# The three-halves law of the ballistic on-current from a single level

## The model

I want the smallest model in which the on-current of a ballistic transistor is proportional to the $3/2$ power of the channel charge with no remainder. I keep one confinement level, one reservoir that fills it and one capacitor that controls it.

The channel runs along $x$ and has width $W$ along $y$. The elementary charge is $q>0$. I evaluate everything at the top of the barrier between source and drain, where $Q$ is the magnitude of the electron charge per area and $J=I/W$ is the magnitude of the current per width. My premises are these.

1. **One level.** A single subband is occupied. Its edge at the barrier top is $\varepsilon_0$ and its dispersion is $\varepsilon_0+\hbar^2k^2/2m$, isotropic in the plane. It has spin degeneracy 2 and valley degeneracy $g_v$, and $k_y$ is continuous.
2. **Ballistic passage.** The states at the barrier top are local plane waves. Electrons above the barrier cross it without scattering or reflection, and none tunnel through it. States with $k_x>0$ are therefore filled by the source, at chemical potential $\mu_S$, and states with $k_x<0$ by the drain, at $\mu_S-qV_D$.
3. **Saturated drain.** The drain's chemical potential lies low enough that the states with $k_x<0$ are empty.
4. **Zero temperature.** The forward states are filled up to $\mu_S$ and empty above it.
5. **One capacitor.** The gate couples to the barrier top through a bias-independent electrostatic capacitance per area $C_g$. The drain has no electrostatic effect on $\varepsilon_0$.

## Solution in closed form

### Charge and current

I define $E_F=\mu_S-\varepsilon_0=\hbar^2k_F^2/2m$. By premises 2 to 4, the occupied states of each valley form a half disc of radius $k_F$. With $\theta$ measured from the $x$ axis, the charge is

$$Q=\frac{2g_vq}{(2\pi)^2}\int_{-\pi/2}^{\pi/2}d\theta\int_0^{k_F}k\,dk=\frac{qg_vk_F^2}{4\pi}. \tag{1}$$

Each state moves along the channel with velocity $\hbar k\cos\theta/m$, so the current is

$$J=\frac{2g_vq}{(2\pi)^2}\int_{-\pi/2}^{\pi/2}d\theta\int_0^{k_F}\frac{\hbar k\cos\theta}{m}\,k\,dk=\frac{qg_v\hbar k_F^3}{3\pi^2m}. \tag{2}$$

The quotient of the two is the mean injection velocity,

$$v_{\rm inj}=\frac{J}{Q}=\frac{4}{3\pi}\,\frac{\hbar k_F}{m}.$$

From (1), $k_F=\sqrt{4\pi Q/(qg_v)}$. Inserting this in (2) gives

$$\boxed{\;\frac{I}{W}=\frac{8\hbar\,Q^{3/2}}{3m\sqrt{\pi qg_v}}\;} \tag{3}$$

One power of $Q$ counts the electrons. The remaining half power is their velocity, which grows with the radius of the half disc because added electrons must occupy states of larger $k$. At fixed $Q$, more valleys mean a smaller radius, and the current falls as $g_v^{-1/2}$.

### The gate

I define the threshold $V_T$ as the gate voltage at which the edge of the empty subband lines up with $\mu_S$, and I write $V_{\rm ov}=V_G-V_T$. The gate lowers the edge by $qV_{\rm ov}$, and the electrons' own charge raises it by $qQ/C_g$. Hence

$$V_{\rm ov}=\frac{E_F}{q}+\frac{Q}{C_g}. \tag{4}$$

Equation (1) is linear in $E_F$:

$$Q=C_Q\frac{E_F}{q},\qquad C_Q=\frac{q^2g_vm}{2\pi\hbar^2}.$$

This quantum capacitance is half that of a sheet filled in both directions, since half of the states are empty. It is independent of bias, so (4) is a linear equation with the solution

$$Q=CV_{\rm ov},\qquad \frac1C=\frac1{C_g}+\frac1{C_Q}.$$

The fixed capacitance that converts (3) into a voltage law is thus the series combination $C$:

$$\frac{I}{W}=\frac{8\hbar\,[C(V_G-V_T)]^{3/2}}{3m\sqrt{\pi qg_v}}. \tag{5}$$

### The bias window

Premise 3 requires $E_F\le qV_D$. If the next subband lies an energy $\Delta$ above the first, premise 1 requires $E_F\le\Delta$. Since $E_F=q(C/C_Q)V_{\rm ov}$, the solution is consistent with its premises for

$$0<V_{\rm ov}\le\frac{C_Q}{C}\,\min\!\left(V_D,\frac{\Delta}{q}\right). \tag{6}$$

## Numbers for a model of a strained silicon sheet

For the lowest subband I assume $g_v$ = 2 equivalent valleys, the unprimed ones, with an assumed in-plane mass of 0.2 $m_e$. Strain and confinement enter through an assumed, bias-independent offset $\Delta$ = 150 meV to the next subband, formed by the primed valleys. I assume $C_g$ = 3 µF/cm² and apply $V_D$ = 0.2 V. All the numbers that follow belong to this model.

The quantum capacitance is 13.4 µF/cm², and the series capacitance is $C$ = 2.45 µF/cm². Because $\Delta<qV_D$, the primed valleys set the upper end of the window (6), at $V_{\rm ov}$ = 0.819 V. I choose three overdrives inside it.

| $V_{\rm ov}$ (V) | $Q/q$ (cm⁻²) | $E_F$ (meV) | $v_{\rm inj}$ (cm/s) | $I/W$ (mA/µm) |
|---|---|---|---|---|
| 0.1 | 1.53 × 10¹² | 18.3 | 7.62 × 10⁶ | 0.187 |
| 0.2 | 3.06 × 10¹² | 36.6 | 1.08 × 10⁷ | 0.528 |
| 0.4 | 6.12 × 10¹² | 73.2 | 1.52 × 10⁷ | 1.49 |

From the first row to the last, the charge grows by a factor of 4, the velocity by 2 and the current by 8. Putting $C_g$ in place of $C$ in (5) would keep this ratio but multiply every current by $(C_g/C)^{3/2}$ = 1.35.

## Can the model be smaller?

The one continuum that I might still remove is that of $k_y$. I put hard walls at $y=0$ and $y=W$, so that $k_y=j\pi/W$ with $j=1,2,\dots$, and I keep $\varepsilon_0$ as the edge without lateral confinement. With $\xi=k_FW/\pi>1$, the occupied modes are the $N$ modes with $j<\xi$. Mode $j$ is filled from $k_x=0$ up to

$$k_j=\frac{\pi}{W}\sqrt{\xi^2-j^2}.$$

Its forward states have density $g_v/\pi$ per unit length and unit $k_x$. It therefore holds a charge per length $qg_vk_j/\pi$ and carries a current $qg_v\hbar k_j^2/(2\pi m)$. Summing over the modes and dividing by $W$ gives

$$Q=\frac{qg_v}{W^2}S_1,\qquad J=\frac{\pi qg_v\hbar}{2mW^3}S_2,\qquad S_r=\sum_{j=1}^{N}(\xi^2-j^2)^{r/2}. \tag{7}$$

The second sum is a polynomial, $S_2=N\xi^2-N(N+1)(2N+1)/6$. The ratio of the strip's current to the sheet law (3) at the same $Q$ is

$$\rho=\frac{3\pi^{3/2}}{16}\,\frac{S_2}{S_1^{3/2}}. \tag{8}$$

Between two mode thresholds, $dS_2/d\xi=2N\xi$ and $dS_1/d\xi=\xi S_{-1}$. The local exponent at fixed width is then

$$s=\frac{d\ln J}{d\ln Q}=\frac{2NS_1}{S_2S_{-1}}.$$

For one mode, $S_2=S_1^2$, and (7) becomes

$$J=\frac{\pi\hbar W}{2mqg_v}\,Q^2.$$

A single mode thus gives a square law.

No other finite $N$ restores the three-halves power. With $N$ held fixed, the expression (8) is analytic for all $\xi>N$. If it were constant on an interval, the identity theorem would make it constant on that whole half line. But $S_2/S_1^{3/2}$ grows as $\sqrt{\xi/N}$ at large $\xi$, which is a contradiction. A hard-wall strip of finite width therefore does not obey a pure three-halves law on any interval of charge.

The law returns in the limit of many modes. As $\xi\to\infty$ with all modes $j<\xi$ included, the sums are Riemann sums, and

$$\frac{S_1}{\xi^2}\to\int_0^1\!\sqrt{1-u^2}\,du=\frac\pi4,\qquad \frac{S_2}{\xi^3}\to\int_0^1\!(1-u^2)\,du=\frac23.$$

These limits give $\rho\to1$ in (8). To see the approach I take $\xi=N+\tfrac12$, midway between thresholds. I convert $\xi$ to a width with $k_F$ = 0.620 nm⁻¹, the value for the last row of the first table.

| $N$ | $W$ (nm) | $\rho$ | $s$ |
|---|---|---|---|
| 1 | 7.60 | 1.104 | 2.00 |
| 2 | 12.7 | 1.061 | 1.83 |
| 5 | 27.9 | 1.029 | 1.70 |
| 20 | 104 | 1.009 | 1.59 |

Along this sequence the current ratio falls towards 1, and the local exponent falls from 2 while staying above $3/2$. Within this family of models, one level with a continuum of transverse modes is the smallest that gives (3).

## Comparison with the general statement

### Dimension and dispersion

I now keep premises 2 to 4 and take a band in $d$ dimensions. Its energy $\epsilon(\mathbf k)$ above the edge is positive for $\mathbf k\ne0$ and homogeneous of degree $p>1$, meaning $\epsilon(\lambda\mathbf k)=\lambda^p\epsilon(\mathbf k)$ for $\lambda>0$.

The occupied region is defined by $\epsilon<E_F$ and $v_x>0$. It keeps its shape as $E_F$ changes, and its linear size scales as $E_F^{1/p}$. The charge is proportional to its volume, so $Q\propto E_F^{d/p}$. The velocity is a gradient of $\epsilon$ and scales as $E_F^{(p-1)/p}$. Eliminating $E_F$ gives

$$J\propto Q^{\,1+(p-1)/d}. \tag{9}$$

For a parabolic band, $p=2$. Then $d=1$ reproduces the square law of the single mode, and $d=2$ reproduces the $3/2$ of the sheet. The sheet also has $d=p$, which makes $Q$ linear in $E_F$. That linearity carries the power from the charge law (3) to the voltage law (5).

Isotropy did not enter (9). For an elliptical valley with principal masses $m_x$ along the channel and $m_y$ across it, I rescale $k_x$ and $k_y$ to map the ellipse onto the circle of mass $m$. At equal $E_F$, the number of states is multiplied by $\sqrt{m_xm_y}/m$ and each forward velocity by $\sqrt{m/m_x}$. Equation (3) then holds with $m$ replaced by $m_x^{3/4}m_y^{1/4}$.

### Finite temperature

Finally I return to the isotropic sheet and replace premise 4 by a Fermi distribution at temperature $T$. I set $\eta=E_F/k_BT$ and use the normalised Fermi–Dirac integrals

$$\mathcal F_r(\eta)=\frac{1}{\Gamma(r+1)}\int_0^\infty\frac{u^r\,du}{1+e^{u-\eta}},$$

for which $\mathcal F_0=\ln(1+e^\eta)$ and $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}$. The angular integrals in (1) and (2) are unchanged. The substitution $u=\hbar^2k^2/(2mk_BT)$ in the radial integrals gives

$$Q=C_Q\frac{k_BT}{q}\,\mathcal F_0(\eta),\qquad J=C_Q\frac{k_BT}{q}\sqrt{\frac{2k_BT}{\pi m}}\;\mathcal F_{1/2}(\eta). \tag{10}$$

The gate equation (4) now fixes $\eta$ through

$$\frac{qV_{\rm ov}}{k_BT}=\eta+\frac{C_Q}{C_g}\,\mathcal F_0(\eta). \tag{11}$$

Since $\mathcal F_0=\eta+\ln(1+e^{-\eta})$, the charge is $Q=C\,[V_{\rm ov}+(k_BT/q)\ln(1+e^{-\eta})]$. Its departure from $CV_{\rm ov}$ decays exponentially with $\eta$.

The ratio of the current (10) to the law (3) at the same charge, and the local exponent, are

$$\rho_T=\frac{3\sqrt\pi}{4}\,\frac{\mathcal F_{1/2}}{\mathcal F_0^{3/2}},\qquad s_T=\frac{(1+e^{-\eta})\,\mathcal F_0\,\mathcal F_{-1/2}}{\mathcal F_{1/2}}.$$

For $\eta\to-\infty$ each integral tends to $e^\eta$, so $s_T\to1$ and the current is proportional to the charge. For $\eta\gg1$ the Sommerfeld expansion is

$$\mathcal F_{1/2}=\frac{4\eta^{3/2}}{3\sqrt\pi}\left[1+\frac{\pi^2}{8\eta^2}+O(\eta^{-4})\right],$$

and it gives

$$\rho_T=1+\frac{\pi^2}{8\eta^2}+O(\eta^{-4}),\qquad s_T=\frac32-\frac{\pi^2}{4\eta^2}+O(\eta^{-4}). \tag{12}$$

The half-disc model is thus the limit $\eta\to\infty$ of (10), in both prefactor and exponent.

As $\eta$ increases, the plotted exponent $s_T$, which depends on no other parameter, rises from the nondegenerate value 1 towards $3/2$. Most of the rise occurs within a few $k_BT$ of the subband edge, and the remaining gap closes only as $\eta^{-2}$, as in (12). The points mark the overdrives 0.1, 0.2 and 0.4 V of the silicon model at 77 K, which I tabulate next.

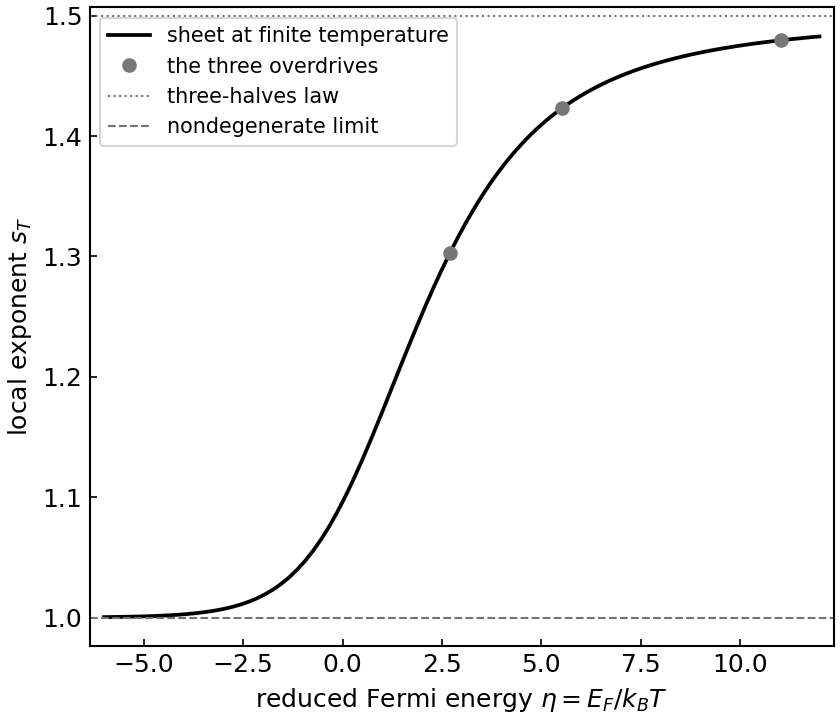

At $T$ = 77 K, where $k_BT$ = 6.64 meV, I solve (11) for the same three overdrives.

| $V_{\rm ov}$ (V) | $\eta$ | $I/W$ (mA/µm) | $\rho_T$ | $1+\pi^2/8\eta^2$ | $s_T$ |
|---|---|---|---|---|---|
| 0.1 | 2.71 | 0.214 | 1.141 | 1.168 | 1.303 |
| 0.2 | 5.52 | 0.550 | 1.041 | 1.041 | 1.423 |
| 0.4 | 11.0 | 1.51 | 1.010 | 1.010 | 1.480 |

At this temperature the thermal tails reach the states that premises 1 and 3 take to be empty, so I evaluate their populations at the $\eta$ just found. For the primed subband I assume $g'$ = 4 valleys with an assumed density-of-states mass $m'$ = 0.4 $m_e$. Relative to the forward unprimed population, the forward primed population and the backward unprimed population are

$$\frac{g'm'}{g_vm}\,\frac{\mathcal F_0(\eta-\Delta/k_BT)}{\mathcal F_0(\eta)}\qquad\text{and}\qquad\frac{\mathcal F_0(\eta-qV_D/k_BT)}{\mathcal F_0(\eta)}.$$

Among the three rows, both are largest in the last, where they equal 3.4 × 10⁻⁶ and 4.6 × 10⁻¹⁰. Both are smaller than the thermal correction $\rho_T-1$ in that row.

In this model at 77 K, raising the overdrive from 0.1 V to 0.4 V multiplies the current by 7.04, against 8 at zero temperature. At the higher overdrive the current lies 1.0 percent above the three-halves law at the same charge, and the local exponent is 1.48.